## Dissipation gradient in a one-mode cold-plate cell

Consider steady incompressible Stokes–Brinkman flow without body force. The viscosity $\mu>0$ is constant, and the drag coefficient $a\ge 0$ is bounded. In the design of a copper cold plate, $a=0$ denotes coolant and large $a$ represents copper. With $e(u)=\tfrac12(\nabla u+\nabla u^T)$, the dissipation is

$$D=\int_\Omega\left(2\mu\,e(u):e(u)+a|u|^2\right)dV .$$

### The model

Take a square cell of side $L$, with $X=x/L$, $Y=y/L$ and all integrals per unit depth. The drag is $a_1$ for $Y<1/2$ and $a_2$ for $Y>1/2$. Write $u=U(v_0+c\,v_1)$, where

$$v_0=(6Y(1-Y),\,0),\qquad v_1=(\sin^2\pi X\,\sin2\pi Y,\;-\sin2\pi X\,\sin^2\pi Y).$$

Both fields are divergence-free, and $v_1$ vanishes on the whole boundary. The boundary velocity is therefore $Uv_0$ for every $c$, and $c>0$ moves flow into the lower half.

Let $\alpha_j=a_jL^2/\mu$. The viscous cross term vanishes because its integrand is odd about $Y=1/2$. The remaining integrals give

$$\frac{D}{\mu U^2}=12+\tfrac35(\alpha_1+\alpha_2)+2mc(\alpha_1-\alpha_2)+Gc^2,$$

$$m=\frac{3}{8\pi}+\frac{3}{2\pi^3},\qquad G=2\pi^2+\tfrac{3}{16}(\alpha_1+\alpha_2).$$

The momentum balance tested with $v_1$ is $R=Gc+m(\alpha_1-\alpha_2)=0$, so

$$c=-\frac{m(\alpha_1-\alpha_2)}{G},\qquad \frac{D}{\mu U^2}=12+\tfrac35(\alpha_1+\alpha_2)-\frac{m^2(\alpha_1-\alpha_2)^2}{G}.$$

Differentiating this solved dissipation, including the dependence of $c$ on the drag, gives

$$\frac{\partial D}{\partial a_{1,2}}=L^2U^2\left(\tfrac35\pm2mc+\tfrac3{16}c^2\right)=\int_{1,2}|u|^2\,dA,$$

with the upper sign for the lower half. For the Lagrangian $D/(\mu U^2)+\lambda R$, stationarity in $c$ requires $2R+\lambda G=0$. Since $R=0$ and $G>0$, the adjoint amplitude $\lambda$ is zero.

### Numbers

For a model water–glycol supply, assume $\mu=$ 0.003 Pa s. Let $L=$ 0.2 mm, $U=$ 1 mm/s, $a_1=$ 10⁶ Pa s/m² and $a_2=$ 4 × 10⁶ Pa s/m². Then $c=$ 0.208 and $D=$ 1.5181 × 10⁻⁷ W/m. The gradients are

| Half | $\partial D/\partial a_j$ (m⁴/s²) |
|---|---|
| lower | 2.712 × 10⁻¹⁴ |
| upper | 2.153 × 10⁻¹⁴ |

An equal small reduction of $a$ thus lowers $D$ more in the lower half.

The gradient in the lower half is compared with that in the upper half as $a_1$ varies, with $a_2=$ 4 × 10⁶ Pa s/m², $\mu=$ 0.003 Pa s, $L=$ 0.2 mm and $U=$ 1 mm/s held fixed. The lower half has the larger gradient as long as its drag is the smaller one. The curves cross at $a_1=a_2$, and beyond that point the upper half has the larger gradient.

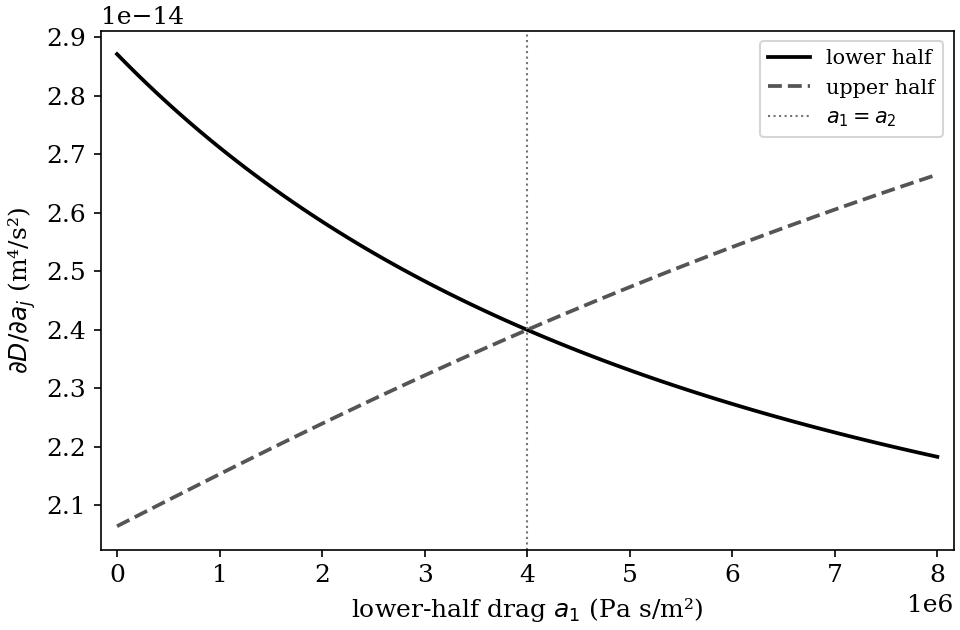

Now reduce $a_1$ by the fraction 0.1. The gradient predicts a change of −2.7118 × 10⁻⁹ W/m, while solving again for $c$ gives −2.7189 × 10⁻⁹ W/m. The second decrease is larger: the solved $D$ is a minimum over $c$ of functions affine in $a_1$, so it lies on or below its tangent.

### Comparison with the general statement

For the full flow, the weak momentum balance is

$$\int_\Omega\left(2\mu\,e(u):e(w)+a\,u\cdot w\right)dV=0$$

for every divergence-free $w$ that vanishes on $\partial\Omega$. A change $\delta a$ gives

$$\delta D=\int_\Omega\delta a\,|u|^2dV+2\int_\Omega\left(2\mu\,e(u):e(\delta u)+a\,u\cdot\delta u\right)dV.$$

Fixed boundary velocities make $\delta u$ an admissible $w$, so the second integral vanishes:

$$\boxed{\delta D=\int_\Omega\delta a\,|u|^2\,dV}$$

In the cell, $\delta u=U\,\delta c\,v_1$ is a multiple of the test field, and the same cancellation occurs. The flow solution itself supplies the gradient, without a separate adjoint flow solution.